# Slater's screening constants from 4s and 3d removal energies of K and Ca

**Where the energy comes from.** In atomic units (1 hartree = 27.211 eV), the nodeless function $R=r^{\nu-1}e^{-Qr/\nu}$, with effective quantum number $\nu$ and screened charge $Q=Z-s$, satisfies

$$-\frac{(rR)''}{2r}+\left[\frac{\nu(\nu-1)}{2r^2}-\frac Qr\right]R=-\frac{Q^2}{2\nu^2}R .$$

Slater's model postulates that these eigenvalues add:

$$E=-\sum_i\frac{(Z-s_i)^2}{2\nu_i^2},\qquad I=E(\text{ion})-E(\text{atom}),$$

with every screening $s_i$ recomputed in the ion.

**Why the core drops out.** Order the groups (1s)(2s,2p)(3s,3p)(3d)(4s,4p) and assume that later groups do not screen earlier ones. The 18-electron core then cancels from 4s and 3d removal energies.

**The unknowns.** Assume that the ten innermost electrons screen 4s and 3d fully. A 4s electron is screened by $b$ per third-shell electron and by $a$ per 4s partner; a 3d electron by $b_d$ per 3s or 3p electron. These constants and the quantum numbers $\nu$ (now for 4s) and $\nu_d$ are shared by all species. In K ($Z=19$) the screened charges are $q=9-8b$ and $q_d=9-8b_d$, taken positive.

**The data.** These values are made for the exercise, with independent errors of standard deviation $\sigma$ = 0.02 eV.

| Removal | Model energy | Datum (eV) |
|---|---|---|
| K 4s → K⁺ | $A=q^2/(2\nu^2)$ | 4.82 |
| Ca⁺ 4s → Ca²⁺ | $B=(q+1)^2/(2\nu^2)$ | 10.16 |
| Ca 4s² → Ca⁺ 4s | $C=(q+1-a)^2/\nu^2-B$ | 5.98 |
| K 3d → K⁺ | $D=q_d^2/(2\nu_d^2)$ | 1.52 |
| Ca⁺ 3d → Ca²⁺ | $G=(q_d+1)^2/(2\nu_d^2)$ | 6.03 |

**Square roots invert the problem.** Put $x=\sqrt{2A}=q/\nu$, $y=\sqrt{2B}=(q+1)/\nu$ and $w=\sqrt{B+C}=(q+1-a)/\nu$. Differences give

$$\nu=\frac1{y-x},\qquad b=\frac{9-\nu x}{8},\qquad a=\frac{y-w}{y-x}.$$

Replacing $A,B$ by $D,G$ gives $\nu_d$ and $b_d$, and likewise their errors below.

The plot below shows this inversion for one electron outside the 18-electron core: with the screening and quantum numbers held fixed, the K and Ca⁺ values of $\sqrt{2I}$ define one straight line in $Z$ for 4s and another for 3d. The slopes are $1/\nu$ and $1/\nu_d$, so the steeper 3d line has the smaller quantum number. Extended to $Q=0$, each line meets zero at its total screening, $10+8b$ = 16.79 for 4s and $10+8b_d$ = 17.99 for 3d, so the core screens 3d almost completely but 4s only in part.

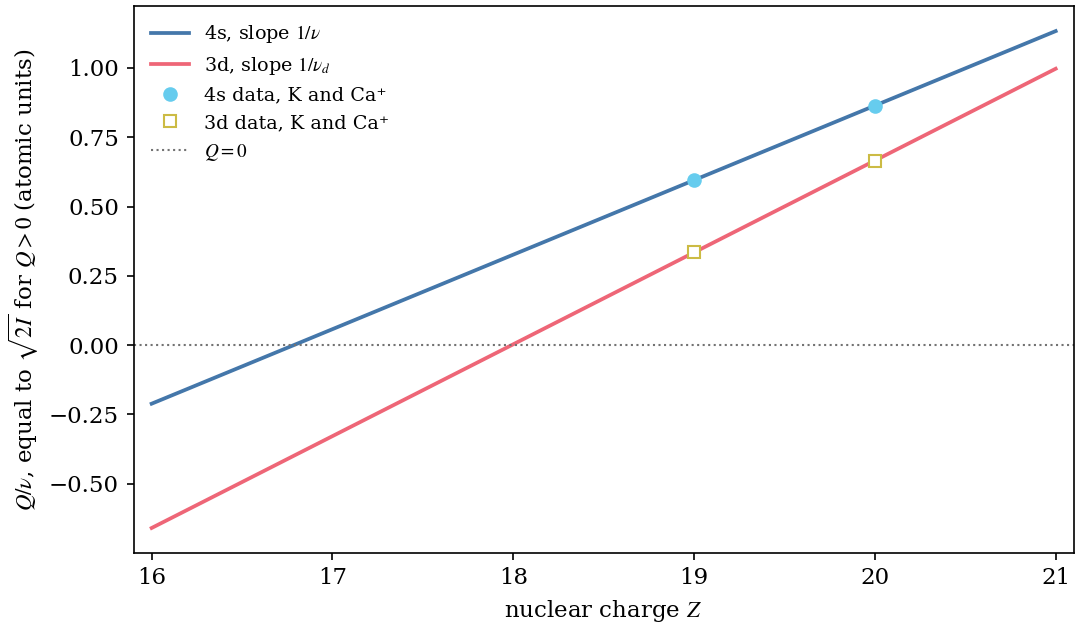

**How errors carry through.** To first order, $\delta x=\delta A/x$, $\delta y=\delta B/y$ and $\delta w=(\delta B+\delta C)/(2w)$, while

$$\delta\nu=\nu^2(\delta x-\delta y),\qquad \delta b=\frac{\nu^2}{8}(x\,\delta y-y\,\delta x),$$

$$\delta a=\nu\,[a\,\delta x+(1-a)\,\delta y-\delta w].$$

Since $B$ enters both $y$ and $w$, its contributions are added before squaring:

$$\sigma_\nu=\sigma\nu^2\sqrt{\frac1{x^2}+\frac1{y^2}},\qquad \sigma_b=\frac{\sigma\nu^2}{8}\sqrt{\frac{y^2}{x^2}+\frac{x^2}{y^2}},$$

$$\sigma_a=\sigma\nu\sqrt{\frac{a^2}{x^2}+\left(\frac{1-a}{y}-\frac1{2w}\right)^2+\frac1{4w^2}} .$$

| Parameter | Inferred | Slater's rule (assumed for comparison) |
|---|---|---|
| $\nu$ | 3.718 ± 0.021 | 3.7 |
| $b$ | 0.8484 ± 0.0020 | 0.85 |
| $a$ | 0.3495 ± 0.0024 | 0.35 |
| $\nu_d$ | 3.017 ± 0.022 | 3 |
| $b_d$ | 0.9990 ± 0.0017 | 1 |

Each lies within one standard deviation of Slater's value. From K to Ca the 4s screened charge rises by $1-a$ = 0.65.

**The errors are correlated.** Averaging $\delta\nu\,\delta b$ gives the correlation coefficient $-(x^3+y^3)/\sqrt{(x^2+y^2)(x^4+y^4)}$ = -0.987. Predictions are therefore propagated from the independent data.

**A prediction: Ca 3d4s.** Removing 4s leaves the 3d term unchanged, whereas removing 3d unscreens 4s:

$$I_{4s}=\frac{(q+1-b)^2}{2\nu^2}=\frac{(10x-y)^2}{128},\qquad I_{3d}=I_{4s}+G-B .$$

With $\delta I_{4s}=(10x-y)(10\,\delta x-\delta y)/64$ and $\delta I_{3d}=\delta I_{4s}+\delta G-\delta B$, the model gives $I_{4s}$ = 5.50 ± 0.03 eV and $I_{3d}$ = 1.37 ± 0.04 eV. Thus 3d is cheaper to remove, although its one-electron binding energy $G$ exceeds that of 4s, $I_{4s}$: the 4s electron left behind gains $B-I_{4s}$ = 4.66 eV of binding.